Dear colleague,

The effectiveness factor of a wafer gap rests on one replacement: the concentration at the wafer faces is set equal to its mean across the gap. For a highly reactive silylene, SiH₂, that step deserves a closer look.

Let two parallel wafers of radius R, a distance d apart, consume silylene on their facing surfaces at the rate k c per unit area. I take steady, isothermal diffusion with constant D, valid right up to the faces, no flow in the gap, no gas-phase formation or loss there, and a uniform concentration c_R at the mouth r = R. The effectiveness factor η is the deposition on one face divided by what it would be with c_R everywhere.

WHERE THE ASSUMPTION ENTERS

Integrating the diffusion equation across the gap gives

D (1/r) d/dr (r dc̄/dr) = 2k c_s/d,

where c̄ is the mean across the gap and c_s the concentration at a face. Now set c_s = c̄. With φ² = 2kR²/(Dd), the solution that is finite on the axis is

c̄(r)/c_R = I₀(φr/R)/I₀(φ),

and averaging it over the wafer area gives

η₀ = E(φ), E(x) = 2I₁(x)/(x I₀(x)).

But a face can consume silylene only if a gradient feeds it, so c_s lies below the concentration at mid-gap. The parameter that measures this is β = kd/(2D).

DROPPING IT

Let z be the height above the mid-plane. Separating variables gives modes cos(2bz/d) I₀(2br/d). The condition −D ∂c/∂z = kc at z = d/2 requires

b tan b = β,

with one root bₙ between nπ and nπ + π/2 for n = 0, 1, 2, …

These cosines are orthogonal across the gap. Projecting the uniform mouth concentration on them gives the amplitudes 2 sin bₙ/(bₙ + sin bₙ cos bₙ). Multiplying by cos bₙ, the value of the mode at the face, and using the root condition, we get

η = Σ wₙ E(2bₙR/d), wₙ = 2β/(bₙ² + β² + β).

The weights wₙ are positive and sum to 1, because at the mouth the face concentration is c_R.

Now let β become small at fixed φ. Since b tan b = b² + b⁴/3 + …, the lowest root and its weight are

b₀² = β(1 − β/3 + …), w₀ = 1 − β/3 + …

Because φ² = 4βR²/d², the argument of E in the lowest mode is φ√(1 − β/3). The other modes share a total weight of β/3 to first order. Since E(x) < 2/x and bₙ > π for them, their contribution is below (1 − w₀)d/(πR). At fixed φ, d/R = 2√β/φ, so this is of order β^(3/2) and drops out of the first correction.

What remains is (1 − β/3) E(φ√(1 − β/3)). Expanding it with the derivatives of the Bessel functions gives

η = η₀ − (β/3)(1 − ρ²) + …, ρ = I₁(φ)/I₀(φ).

The correction is negative: the simple formula overstates deposition. For small φ the relative change is −β/3. For large φ, 1 − ρ² approaches 1/φ and η₀ approaches 2/φ, so the relative change is −β/6. The lower face concentration reduces the consumption, but it also lets silylene penetrate farther, which recovers half of the loss.

YOUR GAP

Take d = 5 mm and R = 100 mm. For the model silylene I assume k = 100 m/s and D = 0.1 m²/s. The numbers below belong to this model. They give

β = 2.50
φ = 63.2
η₀ = 0.0314
first correction = −0.0132, or −42.0 % of η₀

Here β exceeds 1, so the small-β expansion has lost its justification, and I would not subtract this correction from η₀ and call the result a prediction. The mode sum needs no small β. Under the same premises it gives

η = 0.0257, a change of −18.0 % from η₀.

The first correction thus has the right sign but is more than twice the full change. The lowest mode alone would give 0.0215; the remainder comes from the higher modes, which decay faster inward from the mouth.

The relative change from η₀ is plotted against k, from the mode sum and from the first correction, with d = 5 mm, R = 100 mm and D = 0.1 m²/s held fixed, so that β grows in proportion to k. The two curves nearly coincide at small k, but they have visibly parted before β reaches 1. Beyond that the first correction keeps falling almost in a straight line, while the mode sum flattens.

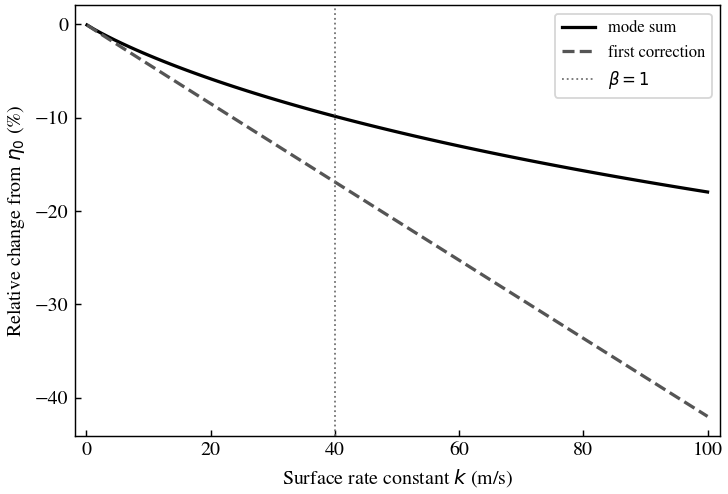

So for this silylene, please compute β before fitting k with the Bessel formula. If β is small, the first correction will do. At the value above, use the sum.

With best regards,
your theorist